# A line with specular top and bottom: film equivalence, limits and scaling

Under the premises below, a rectangular line whose top and bottom reflect electrons specularly has the Fuchs–Sondheimer conductivity of a film whose thickness equals the line's width. The height drops out of the conductivity, and the change from wide to narrow behaviour is set by one combination of width, mean free path and sidewall specularity.

## Premises and notation

The line is infinitely long in $x$ and fills $0<y<w$, $0<z<H$. A weak, uniform, static field $\mathcal E$ points along $x$.

- Electrons of charge $-q_e$ and mass $m$, with two spin states, occupy a parabolic band with a spherical Fermi surface of radius $k_F$. The gas is degenerate, $k_BT\ll E_F$, and transport is evaluated at the Fermi energy.
- The linearised semiclassical Boltzmann equation applies, with $k_Fw$, $k_FH$ and $k_F\lambda$ all large.
- Bulk scattering has one relaxation time $\tau$ and mean free path $\lambda=v_F\tau$. There are no grain boundaries.
- Each sidewall reflects a fraction $p$ of the electrons specularly, independent of angle, and re-emits the rest isotropically. The top and bottom have specularity $p_t$, with $p_t=1$ unless stated otherwise.

The Drude formula gives the bulk resistivity $\rho_0=1/\sigma_0$ through

$$\rho_0\lambda=\frac{3\pi^2\hbar}{q_e^2k_F^2}. \tag{1}$$

Write the departure from the equilibrium distribution $f_0(\varepsilon)$ as $-q_e\mathcal E\tau v_x(-\partial f_0/\partial\varepsilon)\,h$. The factor $h$ depends on position and on the direction of motion $\mathbf n$, and equals 1 in the bulk. The Boltzmann equation and the conductivity become

$$\lambda\,(n_y\partial_y+n_z\partial_z)h+h=1,\qquad \frac{\sigma}{\sigma_0}=\frac{3}{4\pi}\int n_x^2\,\langle h\rangle\,d\Omega, \tag{2}$$

where $\langle h\rangle$ is the average over the cross-section. The departure from equilibrium is odd in $n_x$, so it brings no net flux to a wall and the isotropically re-emitted electrons carry none of it. At a wall, the outgoing $h$ is therefore the specularity times the incoming $h$ of the mirror direction.

## Dimensional analysis

Equation (2) and its boundary conditions contain three lengths, $w$, $H$ and $\lambda$. The ratio $\sigma/\sigma_0$ is thus a function of four pure numbers: $\kappa=w/\lambda$, $H/\lambda$, $p$ and $p_t$. At fixed $k_F$ and specularities, temperature acts through $\lambda$. For $p<1$ we also define

$$\nu=\frac{1+p}{1-p},\qquad \xi=\nu\kappa .$$

## Why the height drops out

Trace a ray backwards from a point, reflecting it specularly at every wall, and let $s$ be the path length in units of $\lambda$. Let $N_y(s)$ and $N_z(s)$ count its hits on the sidewalls and on the top and bottom. Integrating (2) along the ray gives the bounded solution

$$h=\int_0^\infty e^{-s}\,p^{N_y(s)}\,p_t^{N_z(s)}\,ds. \tag{3}$$

A reflection at the top or bottom reverses $n_z$ and leaves $n_y$ unchanged, so $N_y(s)$ does not depend on $z$ or $H$. With $p_t=1$ the last factor is 1, and (3) is the solution for a film bounded by the two sidewalls. This proves the equivalence at every point of the cross-section.

For $n_y=\mu>0$ the sidewall hits occur at $s_j=(y+jw)/(\lambda\mu)$, with $j=0,1,\dots$. Each hit lowers the weight from $p^j$ to $p^{j+1}$, so

$$h=1-(1-p)\sum_{j\ge0}p^je^{-s_j}=1-\frac{(1-p)\,e^{-y/\lambda\mu}}{1-pr},\qquad r=e^{-\kappa/\mu}.$$

Directions with $n_y<0$ give the mirror image. Averaging over $y$, and using the mean value $(1-\mu^2)/2$ of $n_x^2$ around the $y$ axis, gives the Fuchs–Sondheimer function $S=\sigma/\sigma_0$:

$$S(\kappa,p)=1-\frac{3(1-p)}{2\kappa}\int_0^1\mu(1-\mu^2)\,\frac{1-r}{1-pr}\,d\mu. \tag{4}$$

The identity $(1+r)/(1-r)=\coth(\kappa/2\mu)$ turns this into

$$S=1-3\int_0^1\frac{\mu(1-\mu^2)}{\xi+\kappa\coth(\kappa/2\mu)}\,d\mu. \tag{5}$$

The denominator grows with both $\kappa$ and $p$, so widening the line or smoothing its sidewalls raises $S$.

## Limits of the width

### Wide lines

Insert $(1-r)/(1-pr)=1-(1-p)\sum_{j\ge1}p^{j-1}r^j$ in (4) and substitute $t=1/\mu$. The result is

$$S=1-b+\Delta,\qquad b=\frac{3(1-p)}{8\kappa},\qquad \Delta=\frac{3(1-p)^2}{2\kappa}\sum_{j\ge1}p^{j-1}D(j\kappa), \tag{6}$$

where $D$ is a difference of exponential integrals:

$$D(u)=\int_1^\infty(t^{-3}-t^{-5})\,e^{-ut}\,dt=E_3(u)-E_5(u).$$

The bracket in the integrand lies between 0 and $2(t-1)$, and its ratio to $2(t-1)$ tends to 1 as $t\to1$. Hence $D(u)\le2e^{-u}/u^2$, with asymptotic equality at large $u$, and

$$0\le\Delta\le\frac{3(1-p)^2e^{-\kappa}}{\kappa^3(1-pe^{-\kappa})}.$$

For $\kappa\gg1$ the conductivity therefore has a single power-law correction, $-b$, followed by $\Delta\simeq3(1-p)^2e^{-\kappa}/\kappa^3$. Up to exponentially small terms the resistivity is

$$\rho/\rho_0=1+b+b^2+\dots \tag{7}$$

### Narrow lines

The small-argument series of the exponential integrals give, with Euler's constant $\gamma$,

$$D(u)=\frac14-\frac{2u}{3}+\frac{u^2}{2}\left(\ln\frac1u+1-\gamma\right)+\frac{u^3}{3}+O(u^4\ln u).$$

For diffuse sidewalls, write $S_0(\kappa)=S(\kappa,0)$. The first two terms of $D$ cancel $1-b$ in (6) and leave

$$S_0(\kappa)=\frac{3\kappa}{4}\left(\ln\frac1\kappa+1-\gamma\right)+\frac{\kappa^2}{2}+O(\kappa^3\ln\kappa). \tag{8}$$

For $p<1$, equation (6) can be regrouped as

$$S(\kappa,p)=\sum_{j\ge1}a_j\,S_0(j\kappa),\qquad a_j=(1-p)^2\,j\,p^{j-1}. \tag{9}$$

The weights sum to 1, so a partly specular line conducts like a mixture of diffuse lines of widths $jw$. Their moments are $\sum ja_j=\nu$ and $\sum j^2a_j=(1+4p+p^2)/(1-p)^2$. Inserting (8) in (9) at fixed $p$ gives

$$S=\frac{3\xi}{4}\,\mathcal L+\frac{1+4p+p^2}{2(1+p)^2}\,\xi^2+O(\kappa^3\ln\kappa), \tag{10}$$

$$\mathcal L=\ln\frac1\kappa+1-\gamma-\frac1\nu\sum_{j\ge1}j\,a_j\ln j .$$

The mean width of the mixture is $\nu w$, so the narrow regime is $\xi\ll1$, a stricter condition than $\kappa\ll1$ when $p>0$.

The logarithm comes from electrons moving nearly parallel to the sidewalls. For $\mu\gg\xi$ the average of $h$ is $\xi/2\mu$ to leading order. Integrating it with the angular weight $\tfrac32(1-\mu^2)$ from $\mu\sim\xi$ to 1 gives the leading term $\tfrac34\xi\ln(1/\xi)$.

## Limits of the specularity

**Nearly diffuse sidewalls.** Expanding the weights in (9) gives

$$S=S_0(\kappa)+2p\,[S_0(2\kappa)-S_0(\kappa)]+O(p^2).$$

**Nearly specular sidewalls.** With $\delta=1-p$, expanding (4) at fixed $\kappa$ gives

$$S=1-\frac{3\delta}{8\kappa}+\frac{3\delta^2}{2\kappa}\int_0^1\frac{\mu(1-\mu^2)}{e^{\kappa/\mu}-1}\,d\mu+O(\delta^3).$$

Because $e^{\kappa/\mu}-1\ge\kappa/\mu$, the second-order term is at most $\delta^2/(5\kappa^2)$. The wide-line form $1-b$ thus also serves for $w<\lambda$, provided $\delta\ll\kappa$.

**Both limits together.** Taking $p\to1$ first gives $S=1$, while taking $\kappa\to0$ first gives $S=0$. To connect them, let $\kappa\to0$ at fixed $\xi$. Then $\kappa\coth(\kappa/2\mu)=2\mu+\kappa^2/6\mu+\dots$, and (5) becomes

$$S=G(\xi)+\frac{\kappa^2}{2}\int_0^1\frac{1-\mu^2}{(\xi+2\mu)^2}\,d\mu+o(\kappa^2),$$

$$G(\xi)=\frac32\int_0^1\frac{(1-\mu^2)\,\xi}{\xi+2\mu}\,d\mu=\frac{3\xi}{4}\left[\left(1-\frac{\xi^2}{4}\right)\ln\left(1+\frac2\xi\right)+\frac{\xi-1}{2}\right].$$

## Where the crossover lies

Define the crossover by $S=1/2$, where the sidewalls double the resistivity. For $p<1$ there is one such width, because $S$ rises monotonically from 0 to 1.

The function $u\coth u$ increases from 1, and $\kappa\le\xi$. It follows that $2\mu\le\kappa\coth(\kappa/2\mu)\le\xi\coth(\xi/2\mu)$, and (5) gives

$$G(\xi)\le S(\kappa,p)\le S_0(\xi).$$

Solving $S_0=1/2$ and $G=1/2$ confines the crossover value $\xi_{1/2}$ between 0.456 and 0.571 for every $p<1$. The crossover width is

$$w_{1/2}=\xi_{1/2}\,\lambda\,\frac{1-p}{1+p}. \tag{11}$$

The plot below shows $S$ from (5) against $\xi$ for diffuse sidewalls and for the assumed specularities $p$ = 0.3 and 0.6, together with the limit $G(\xi)$ for $p\to1$. All curves lie in the thin band between $G(\xi)$ and $S_0(\xi)$ and pass through $S=1/2$ at nearly the same $\xi$. Width, mean free path and specularity thus act mainly through this one combination, from narrow lines to wide ones.

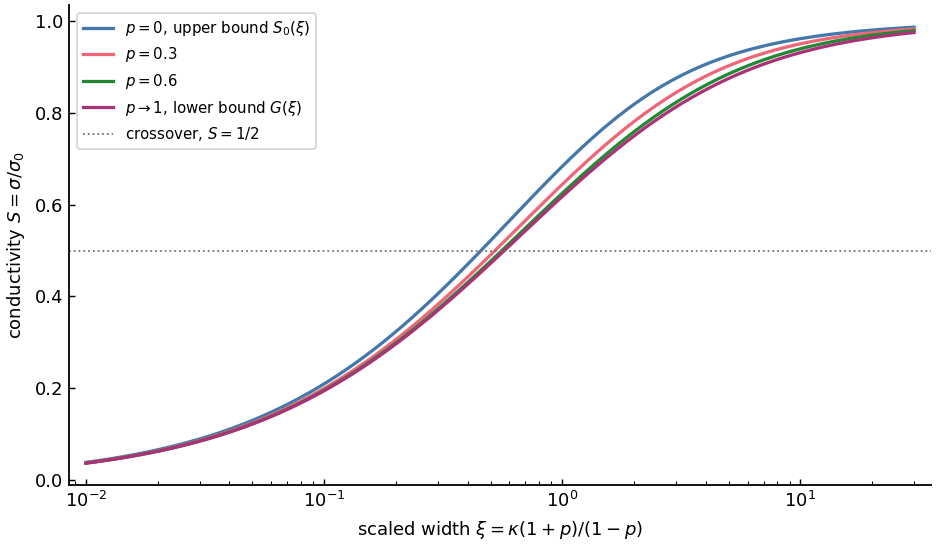

## Scaling with width and mean free path

Define the local exponent $\beta=\partial\ln S/\partial\ln\kappa$ at fixed $p$. Differentiating (4) gives

$$\beta S=1-S-\frac32(1-p)^2\int_0^1\frac{(1-\mu^2)\,r}{(1-pr)^2}\,d\mu. \tag{12}$$

Since $\rho_0\lambda$ is fixed by (1), the resistance per length, $\rho/(wH)$, varies locally as $H^{-1}w^{-(1+\beta)}\lambda^{-(1-\beta)}$. Equations (7) and (10) give the two ends:

| Regime | Resistivity $\rho$ | Exponent $\beta$ | Leading resistance per length |
|---|---|---|---|
| Wide, $\kappa\gg1$ | $\rho_0+\dfrac{3(1-p)\rho_0\lambda}{8w}$ | $b$ | $\propto 1/(wH\lambda)$ |
| Narrow, $\xi\ll1$ | $\dfrac{4\rho_0\lambda}{3\nu w\mathcal L}$ | $1-1/\mathcal L$ | $\propto 1/(w^2H\mathcal L)$ |

In the wide regime the leading sidewall term is independent of $\lambda$ and adds to the bulk resistivity as a constant. As $\lambda\to\infty$ at fixed width, the resistivity instead falls to zero as $1/\ln(\lambda/w)$. The sidewalls of this model therefore leave no residual resistivity.

## Limits of the height

For $p_t=1$ there is no crossover in $H$. For $p_t<1$ the height returns, and (3) bounds its effect through

$$0\le p^{N_y}\left(1-p_t^{N_z}\right)\le1-p_t^{N_z}.$$

Integrated and averaged as in (3) and (2), the right side gives the conductivity loss of a film of thickness $H$ and specularity $p_t$. With $\Delta\ge0$ in (6),

$$0\le S(\kappa,p)-\frac{\sigma}{\sigma_0}\le1-S(H/\lambda,p_t)\le\frac{3(1-p_t)\lambda}{8H}. \tag{13}$$

The film value is thus recovered for $H\gg(1-p_t)\lambda/S$, whether the line is tall or its top and bottom are nearly specular.

## Numbers for a line of width 25 nm at 77 K

We represent a single-crystal W line of this width and temperature by the model metal above. The assumed parameters are the free-electron mass, $k_F$ = 12 nm⁻¹, $\lambda$ = 150 nm at this temperature, $p$ = 0.3 and $H$ = 50 nm. All results below belong to this model and are not properties of tungsten.

The premises are met, with $k_BT/E_F$ = 0.00121 and $k_Fw$ = 300, the width being the shortest of the three lengths. Equation (1) gives $\rho_0\lambda$ = 845 Ω nm² and $\rho_0$ = 5.63 Ω nm. The reduced width is $\kappa$ = 0.167. The table evaluates (5) and (11) for the chosen specularity and three further assumed values.

| $p$ | $\xi$ | $S$ | $\rho$ (Ω nm) | $\xi_{1/2}$ | $w_{1/2}$ (nm) |
|---|---|---|---|---|---|
| 0 | 0.167 | 0.290 | 19.4 | 0.456 | 68.3 |
| 0.3 | 0.310 | 0.389 | 14.5 | 0.522 | 42.1 |
| 0.6 | 0.667 | 0.538 | 10.5 | 0.557 | 20.9 |
| 0.9 | 3.17 | 0.821 | 6.86 | 0.570 | 4.50 |

**Position relative to the crossover.** With $p$ = 0.3 the line lies on the narrow side. It would reach $S=1/2$ if $\lambda$ were shortened to 89.0 nm or if $p$ were raised to 0.536. Equation (12) gives $\beta$ = 0.521. Each 1000 nm of line has a resistance of 11.6 Ω, and doubling the height halves it without changing $\rho$.

**The narrow expansion.** The first term of (10) gives $S$ = 0.335, which is 14% below the full value. Adding the $\xi^2$ term gives 0.400, which is 3.0% above it.

**The wide expansion.** Here $b$ = 1.575 exceeds 1, so $1-b$ is negative and the series (7) diverges. Its truncation $1+b$ = 2.575 nevertheless lies close to the full $\rho/\rho_0$ = 2.573. The truncation is too low at large $\kappa$ by (7) and too high at small $\kappa$ by the logarithm in (10), so the two curves must cross. For this $p$ they cross at $w$ = 25.2 nm, near the chosen width. The agreement does not extend to the slope: the truncation gives the exponent $b/(1+b)$ = 0.612, larger than $\beta$.

**Tolerance on the top and bottom.** By (13), the conductivity at the assumed height stays within a fraction 0.01 of the film value if $1-p_t$ is at most 0.0035.